# Scaling laws of Rydberg properties with the effective quantum number

## Statement

An electron bound to a core of charge $Z_c$, written $Z$ in the formulas, has the energy $E=-Z^2/(2\nu^2)$. The effective quantum number $\nu=n-\delta_l$ is the principal quantum number less the quantum defect of the series with orbital angular momentum $l$. For large $\nu$ at fixed $l$ and $Z$, the following laws hold in atomic units.

| Property | Law | Problem |
|---|---|---|
| Level spacing | $Z^2/\nu^3$ | 1 |
| Mean radius | $[3\nu^2-l(l+1)]/(2Z)$ | 3 |
| Dipole to a neighbouring level $\nu+\sigma$ | $g(\sigma)\,\nu^2/Z$ | 4 |
| Dipole to a fixed low state $f$ | $\pm D_f\,\nu^{-3/2}$ | 5 |
| Radiative lifetime | $\nu^3/\gamma$ | 6 |
| Polarisability of an $s$ state | $(3\pi/2)\cot(\pi\Delta)\,\nu^7/Z^4$ | 7 |
| Diamagnetic shift of an $s$ state | $5B^2\nu^4/(24Z^2)$ | 8 |
| $C_6$ of two equal $s$ states | $(2/3)\,S(\Delta)\,\nu^{11}/Z^6$ | 9 |

Here $B$ is the magnetic field and $\Delta=\delta_s-\delta_p$. The coefficients $g$, $D_f$, $\gamma$ and $S$ are independent of $\nu$ and are derived below.

## Premises and conventions

- One nonrelativistic electron, with spin omitted, moves in the central potential of a rigid, infinitely heavy core. The potential is $-Z/r$ beyond a core radius $r_c$ and no more singular than $1/r$ inside it.
- Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii $a_0$, energies in hartrees, and $c$ is the inverse fine-structure constant.
- The reduced radial function $u(r)$ is real, has $\int u^2dr=1$ and is positive in its outermost lobe. The dipole between two states is the radial integral $d=\int u\,r\,\tilde u\,dr$.
- The sign $\simeq$ gives the leading term for $\nu\to\infty$. In this limit the WKB approximation is used, with Langer's $\lambda=l+\tfrac12$.
- External fields and pair couplings are weak enough for their matrix elements to be small compared with the gaps between the levels they couple. The number $2\Delta$ is not an integer.

Outside the core the radial equation is

$$u''=Qu,\qquad Q=\frac{l(l+1)}{r^2}-\frac{2Z}{r}+\frac{Z^2}{\nu^2}.\tag{1}$$

## Problem 1. Levels and their spacing

**Show that $\nu=n-\delta_l$, and that two levels whose effective quantum numbers differ by a fixed $\sigma$ are separated by**

$$E(\nu+\sigma)-E(\nu)\simeq\sigma\,\Omega,\qquad \Omega=\frac{Z^2}{\nu^3}.\tag{2}$$

**Solution.** The radial momentum in the Coulomb field is

$$p=\sqrt{\frac{2Z}{r}-\frac{Z^2}{\nu^2}-\frac{\lambda^2}{r^2}}=\frac{Z}{\nu r}\sqrt{(r-r_1)(r_2-r)},$$

with turning points that obey $r_1+r_2=2\nu^2/Z$ and $r_1r_2=\nu^2\lambda^2/Z^2$. The action between them is

$$\int_{r_1}^{r_2}p\,dr=\frac{\pi Z}{\nu}\left[\frac{r_1+r_2}{2}-\sqrt{r_1r_2}\right]=\pi(\nu-\lambda).\tag{3}$$

Within any fixed radius the energy drops out of the radial equation as $E\to0$. The phase that the core adds to the Coulomb wave therefore tends to a constant, which defines $\pi\delta_l$. The defect is taken at this threshold value throughout. With $n_r$ radial nodes the quantisation condition reads

$$\pi(\nu-\lambda)+\pi\delta_l=\pi\left(n_r+\tfrac12\right),$$

so $\nu=n-\delta_l$ with $n=n_r+l+1$. Subtracting two energies gives

$$E(\nu+\sigma)-E(\nu)=\frac{Z^2\sigma(2\nu+\sigma)}{2\nu^2(\nu+\sigma)^2},$$

whose leading term is (2). Successive members of one series have $\sigma=1$ and the spacing $\Omega$.

## Problem 2. Amplitude near the core

**Show that at fixed $r$**

$$u(r)\simeq\pm\frac{Z}{\nu^{3/2}}\,w(r),\tag{4}$$

**where $w$ is the regular zero-energy solution whose amplitude at large $r$ is $\sqrt{2/(\pi p)}$.**

**Solution.** In the classically allowed region outside the core,

$$u\simeq\frac{A}{\sqrt p}\cos\left(\Phi-\frac\pi4\right),\qquad \Phi=\int_r^{r_2}p\,dr.\tag{5}$$

Since $\partial p/\partial E=1/p$ and $d\nu/dE=\nu^3/Z^2$, differentiating (3) with respect to $E$ gives the period of the orbit:

$$T=2\int_{r_1}^{r_2}\frac{dr}{p}=\frac{2\pi\nu^3}{Z^2}=\frac{2\pi}{\Omega}.$$

The squared cosine averages to $1/2$, so the norm is $A^2T/4=1$ and

$$A=\frac{Z}{\nu^{3/2}}\sqrt{\frac2\pi}.$$

At fixed $r$ the function $u$ becomes proportional to the regular zero-energy solution. Comparing amplitudes in the range $r_c\ll r\ll\nu^2/Z$ fixes the factor and gives (4). The probability of finding the electron within a fixed radius thus falls as $\nu^{-3}$.

## Problem 3. Size of the orbit

**Show that**

$$\langle r\rangle=\frac{3\nu^2-l(l+1)}{2Z}+O(\nu^{-1}),\tag{6}$$

$$\langle r^2\rangle=\frac{\nu^2\,[5\nu^2+1-3l(l+1)]}{2Z^2}+O(\nu).\tag{7}$$

**Solution.** By (1), the density $y=u^2$ obeys $y'''=4Qy'+2Q'y$. Multiply this by $r^{q+1}$ and integrate by parts from $r_c$ to infinity. The boundary terms are quadratic in $u(r_c)$ and $u'(r_c)$, so by (4) they are of order $\nu^{-3}$. With $I_q=\int_{r_c}^\infty r^qy\,dr$ and $L=l(l+1)$, the result is

$$(q+1)\frac{Z^2}{\nu^2}I_q-(2q+1)Z\,I_{q-1}+q\left[L-\frac{q^2-1}{4}\right]I_{q-2}=O(\nu^{-3}).$$

The core region adds $O(\nu^{-3})$ to each moment with $q\ge0$, and in particular $I_0=1+O(\nu^{-3})$. The case $q=0$ gives $I_{-1}=Z/\nu^2+O(\nu^{-3})$. The cases $q=1$ and $q=2$ then become

$$\frac{2Z^2}{\nu^2}\langle r\rangle=3Z-\frac{LZ}{\nu^2}+O(\nu^{-3}),$$

$$\frac{3Z^2}{\nu^2}\langle r^2\rangle=5Z\langle r\rangle-2L+\frac32+O(\nu^{-3}).$$

The first is (6). Inserting it into the second gives (7).

## Problem 4. Dipoles between neighbouring levels

**Show that the dipole between the states $(\nu,l)$ and $(\nu+\sigma,l\pm1)$, for fixed $\sigma$ that need not be an integer, is**

$$d\simeq\frac{\nu^2}{Z}\,g(\sigma),\qquad g(\sigma)=\frac1\pi\int_0^\pi(1+\cos\xi)^2\cos[\sigma(\xi+\sin\xi)]\,d\xi.\tag{8}$$

**Show also that $g(0)=3/2$ and that $\sum_k g(k+\Delta)^2=5/2$, where $k$ runs over all integers.**

**Solution.** The integral is dominated by radii of order $\nu^2/Z$, where both functions have the form (5). Their product contains the cosine of the phase difference and a rapidly oscillating term, which averages out.

The energy difference $\sigma\Omega$ changes $\Phi$ by $\sigma\Omega t$, where $t=\int_r^{r_2}dr/p$ is the time of flight from the outer turning point. The change of $l$ alters $\Phi$ by a fixed multiple of $\int_r^{r_2}dr/(r^2p)$, which is of order $1/\nu$ at these radii. With $A^2=4/T$ and $dt=dr/p$,

$$d\simeq\frac2T\int_0^{T/2}r(t)\cos(\sigma\Omega t)\,dt.$$

For $\lambda/\nu\to0$ the equation of motion $|dr/dt|=p$ is solved by

$$r=\frac{\nu^2}{Z}\rho,\qquad \rho=1+\cos\xi,\qquad M\equiv\Omega t=\xi+\sin\xi.$$

Substituting $dM=(1+\cos\xi)\,d\xi$ gives (8). At $\sigma=0$ the integral is $3/2$, in agreement with (6).

Because $\rho$ is even in $M$, the function $g$ can be written as

$$g(\sigma)=\frac1{2\pi}\int_{-\pi}^{\pi}\rho(M)\,e^{i\sigma M}dM.\tag{9}$$

The functions $e^{i(k+\Delta)M}$ form a complete orthogonal set on this interval. Parseval's theorem therefore gives

$$\sum_k g(k+\Delta)^2=\frac1\pi\int_0^\pi(1+\cos\xi)^3d\xi=\frac52.\tag{10}$$

By comparison with (7), the neighbouring levels exhaust the leading term of the closure sum $\sum d^2=\langle r^2\rangle$.

The offset $\sigma$ is varied in the figure, which shows the scaled dipole $g(\sigma)$ of (8), the same curve for every $\nu$, $l$ and $Z$ at leading order. It is even in $\sigma$, peaks at $g(0)=3/2$ and falls off into small oscillations beyond the central peak. The vertical lines mark the two $p$ levels nearest to an $s$ level, at $\sigma=\Delta$ and $\Delta-1$ for the value $\Delta$ = 0.35 assumed in Problem 10; both lie within the central peak and together carry 98 percent of the sum (10).

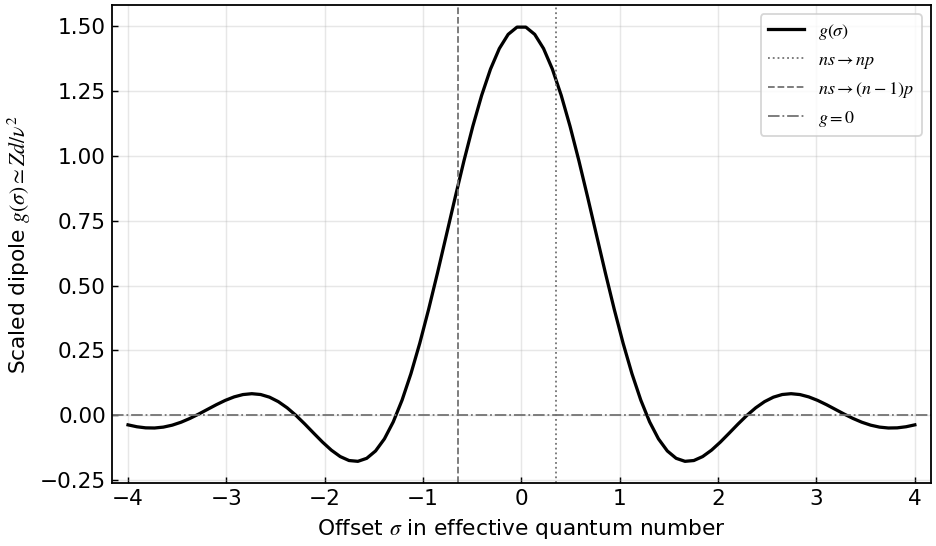

## Problem 5. Dipoles to a low state

**Show that the dipole to a fixed bound state $f$ is**

$$d_f\simeq\pm\frac{D_f}{\nu^{3/2}},\qquad D_f=Z\int_0^\infty u_f\,r\,w\,dr,\tag{11}$$

**and evaluate $D_f$ for $np\to1s$ in a pure Coulomb field.**

**Solution.** The function $u_f$ decays exponentially over a length independent of $\nu$. It confines the integral to radii at which (4) holds, and inserting (4) gives (11).

In a pure Coulomb field the zero-energy solution with the amplitude required in Problem 2 is $w=\sqrt{2r}\,J_{2l+1}(\sqrt{8Zr})$, where $J$ is a Bessel function. Take $l=1$ and $u_{1s}=2Z^{3/2}re^{-Zr}$, put $x=Zr$, and integrate the Bessel series term by term:

$$D_{1s}=\frac{2^{3/2}}{Z}\int_0^\infty x^{5/2}e^{-x}J_3(\sqrt{8x})\,dx=\frac8Z\sum_{j=0}^\infty\frac{(-2)^j(j+4)}{j!}=\frac{16}{Z}\exp(-2).$$

## Problem 6. Radiative lifetime at low $l$

**Let the state decay by spontaneous electric-dipole emission at zero temperature, with at least one vacant lower level for which $D_f\ne0$. Show that**

$$\tau\simeq\frac{\nu^3}{\gamma},\qquad \gamma=\frac{4}{3c^3}\sum_f\frac{l_>}{2l+1}\,|E_f|^3D_f^2.\tag{12}$$

**The sum runs over the vacant bound levels with $l_f=l\pm1$, and $l_>$ is the larger of $l$ and $l_f$.**

**Solution.** The Einstein rate for emission at the frequency $\omega=E-E_f$ is

$$\Gamma_f=\frac{4\omega^3}{3c^3}\,\frac{l_>}{2l+1}\,d_f^2.$$

For a fixed final level $\omega\to|E_f|$, so by (11) each rate falls as $\nu^{-3}$. It remains to show that the growing number of high final levels does not change this power.

For $\nu_f\gg1$ the two radial functions stay in step up to a time of flight from the nucleus of order $1/\omega$. Beyond that, their product oscillates or decays. On the way out $r\propto t^{2/3}$, so $\int r\,dt$ over this stretch scales as $\omega^{-5/3}$. Including the two amplitudes from Problem 2, $d_f$ is at most of order $(\nu\nu_f)^{-3/2}\omega^{-5/3}$, and $\Gamma_f$ is at most of order $(\nu\nu_f)^{-3}\omega^{-1/3}$.

- For $\nu_f<\nu/2$ the frequency is of order $\nu_f^{-2}$. The rates are bounded by a multiple of $\nu^{-3}\nu_f^{-7/3}$, so the sum in (12) converges.
- For $\nu_f>\nu/2$ the frequency is of order $(\nu-\nu_f)/\nu^3$. The rates are bounded by a multiple of $\nu^{-5}(\nu-\nu_f)^{-1/3}$, and their sum is $O(\nu^{-13/3})$.

The second group vanishes relative to $\nu^{-3}$, which establishes (12). In a pure Coulomb field $E_f\propto Z^2$ and $D_f\propto1/Z$, so that $\tau\propto\nu^3/Z^4$.

## Problem 7. Static polarisability

**An electric field $F$ along $z$ shifts an $s$ level by $-\alpha F^2/2$. Show that**

$$\alpha\simeq\frac{3\pi}{2}\cot(\pi\Delta)\,\frac{\nu^7}{Z^4}.\tag{13}$$

**Solution.** The operator $z$ connects the $s$ state to $p$ states with $m=0$, with matrix elements $d/\sqrt3$. Second-order perturbation theory gives

$$\alpha=\frac23\sum_p\frac{d_p^2}{E_p-E},$$

with the continuum included. By closure, the states farther away than $K\Omega$ contribute at most $\frac23\langle r^2\rangle/(K\Omega)$ in magnitude. This is of order $\nu^7/K$ and drops out of the coefficient of $\nu^7$ when $K\to\infty$ is taken after $\nu\to\infty$.

The $p$ level with principal quantum number $n+k$ has the offset $\sigma=k+\Delta$. Equations (2) and (8) then give

$$\alpha\simeq\frac23\,\frac{\nu^7}{Z^4}\sum_k\frac{g(k+\Delta)^2}{k+\Delta}.$$

To sum the series, expand $e^{-i\Delta x}$ in a Fourier series on $0<x<2\pi$. Its coefficients are $(1-e^{-2\pi i\Delta})/[2\pi i(k+\Delta)]$, so

$$\sum_k\frac{e^{i(k+\Delta)x}}{k+\Delta}=\pi\,[\cot(\pi\Delta)+i].$$

The real part is even in $x$ and hence equals $\pi\cot(\pi\Delta)$ for $0<|x|<2\pi$. By (9), $g(\sigma)^2$ is the average of $\rho(M)\rho(M')\cos[\sigma(M-M')]$ over $M$ and $M'$. Summing under this average with $x=M-M'$ yields

$$\sum_k\frac{g(k+\Delta)^2}{k+\Delta}=\pi\cot(\pi\Delta)\,g(0)^2=\frac{9\pi}{4}\cot(\pi\Delta),$$

which proves (13). The leading term is positive when the fractional part of $\Delta$ is below $1/2$, that is, when the nearest $p$ level lies above the $s$ level.

## Problem 8. Diamagnetic shift

**Let $\delta_l-\delta_{l\pm2}$ be non-integer. Show that the shift quadratic in a magnetic field $B$ along $z$ grows as $\nu^4$, and that for an $s$ state**

$$E_{\rm dia}\simeq\frac{5B^2\nu^4}{24Z^2}.\tag{14}$$

**Solution.** With the vector potential $\mathbf B\times\mathbf r/2$, the field adds to the Hamiltonian the terms

$$\frac B2\,l_z+\frac{B^2}{8}\,r^2\sin^2\theta.$$

The first is diagonal and gives the linear shift $mB/2$. The second conserves $m$ and couples $l$ to $l$ and $l\pm2$. Under the stated condition it connects no degenerate states, so first-order perturbation theory and (7) give

$$E_{\rm dia}=\frac{B^2}{8}\langle\sin^2\theta\rangle\langle r^2\rangle\simeq\frac{5B^2\nu^4}{16Z^2}\langle\sin^2\theta\rangle.$$

The angular average is independent of $\nu$. For an $s$ state it is $2/3$, which gives (14).

## Problem 9. Van der Waals coefficient

**Two systems in the same $s$ state have their cores fixed a distance $R$ apart along $z$, with $R$ much larger than the orbits. Define $-C_6/R^6$ as the second-order shift due to the dipole–dipole operator**

$$V=\frac{x_1x_2+y_1y_2-2z_1z_2}{R^3}.$$

**Assume that no pair level built from distant states is accidentally resonant. Show that**

$$C_6\simeq\frac23\,S(\Delta)\,\frac{\nu^{11}}{Z^6},\qquad S(\Delta)=\sum_{k,k'}\frac{g(k+\Delta)^2\,g(k'+\Delta)^2}{k+k'+2\Delta}.\tag{15}$$

**Solution.** The first-order shift vanishes by parity. In the Cartesian basis $p_x,p_y,p_z$, each coordinate connects the $s$ state to one $p$ state, with matrix element $d/\sqrt3$. For the pair of levels $(n+k)p$ and $(n+k')p$, the squared matrix elements of $V$ therefore add up to

$$\frac{1+1+4}{9}\,\frac{d_k^2d_{k'}^2}{R^6}=\frac23\,\frac{d_k^2d_{k'}^2}{R^6}.$$

By (2), this pair level lies $(k+k'+2\Delta)\Omega$ above the initial one. By (8), the four dipoles supply the factor $\nu^8/Z^4$, and the denominator supplies $\nu^3/Z^2$. Their product gives (15). Since $2\Delta$ is not an integer, the denominators are bounded away from zero, and (10) shows that the double sum converges absolutely.

## Problem 10. A model of the Sr⁺ Rydberg ion

**Sr⁺ has one electron outside a doubly charged core, so $Z_c$ = 2. Model it with the assumed defects $\delta_s$ = 2.7, $\delta_p$ = 2.35 and $\delta_d$ = 1.5. Give one low $p$ level an assumed binding energy of 8 eV and an assumed $D_f$ = 3 atomic units.**

**(a) Find the leading-order properties of the $ns$ states with $n$ = 30 and 60, taking $B$ = 0.05 T for the diamagnetic shift.**

**(b) Compare them with those of a neutral atom of equal $\nu$ and equal defects.**

**(c) For two ions with $n$ = 60, held $R$ = 5 µm apart with no external field, compare the term $-C_6/R^6$ of Problem 9 with the quadratic Stark shift induced by the net charges. Check the weak-coupling premise.**

**Solution.** All values below belong to the model, since they rest on the assumed parameters.

(a) The defects give $\Delta$ = 0.35. Quadrature of (8) gives $g(\Delta)$ = 1.30 for $ns\to np$ and $g(\Delta-1)$ = 0.878 for $ns\to(n-1)p$. These two levels carry 98 percent of the sum (10). The coefficient of $\nu^7/Z^4$ in (13) is 2.40.

Summing (15) over $|k|,|k'|\le4$ gives $S$ = −5.16. The terms $(k,k')=(0,-1)$ and $(-1,0)$, whose pair level lies below the initial one, contribute −8.65 and make the total negative. The term $-C_6/R^6$ is therefore repulsive.

In the table, energies are divided by Planck's constant $h$.

| Quantity | Power of $\nu$ | $n$ = 30 | $n$ = 60 |
|---|---|---|---|
| $\nu$ | 1 | 27.3 | 57.3 |
| Spacing (GHz) | −3 | 1290 | 140 |
| $\langle r\rangle$ (nm) | 2 | 29.6 | 130 |
| Dipole $ns\to np$ ($ea_0$) | 2 | 483 | 2130 |
| Dipole to the low level ($ea_0$) | −3/2 | 0.0210 | 0.00692 |
| Partial lifetime $1/\Gamma_f$ (µs) | 3 | 4.15 | 38.4 |
| $\alpha$ (MHz cm²/V²) | 7 | 0.422 | 75.7 |
| $E_{\rm dia}$ (MHz) | 4 | 8.61 | 167 |
| $C_6$ (MHz µm⁶) | 11 | −0.0488 | −170 |

The partial lifetime uses the single term of (12) that belongs to the assumed low level. The other terms are non-negative, so it is an upper bound on $\tau$.

Doubling $n$ multiplies $\nu$ by 2.099. The coefficient $C_6$ then grows by a factor of 3480, which is 1.70 times the factor $2^{11}$ that a scaling with $n$ would give.

(b) Going from $Z=1$ to $Z=2$ halves the radius and the neighbouring-level dipoles and multiplies the spacing by 4. It divides the diamagnetic shift by 4, the polarisability by $2^4$ and $C_6$ by $2^6$.

(c) The outer turning radius $2\nu^2/Z$ is 174 nm, less than a twentieth of $R$. The second-order shift due to $V$ alone, evaluated for the unperturbed $s$ states as in Problem 9, is $-C_6/R^6$ = 10.9 kHz.

Each ion also sits in the field $F=(Z-1)/R^2$ of the other's net charge, here 57.6 V/m. By Problem 7, the quadratic Stark shifts of the two ions in this field add up to

$$-2\cdot\frac{\alpha F^2}{2}=-\frac{(Z-1)^2\alpha}{R^4},$$

which amounts to −25.1 MHz.

The weak-coupling premise is checked at $n$ = 60, with $d$ the $ns\to np$ dipole and the leading-order gaps given by (2):

- The Stark coupling $Fd/\sqrt3$ is 0.019 of the gap to the nearest $p$ level.
- The pair coupling $d^2/R^3$ is 8.4 × 10⁻⁴ of the gap $|2\Delta-1|\,\Omega$ to the pair level $(n-1)p+np$.
- The diamagnetic energy of part (a) is 0.0060 of the gap to the nearest level with $l=2$.

All three ratios are below $1/20$. At this separation the charge-induced Stark shift, which scales as $\nu^7/R^4$ and vanishes for neutral atoms, exceeds the term $-C_6/R^6$ of the model ions, which scales as $\nu^{11}/R^6$, in magnitude by a factor of 2300.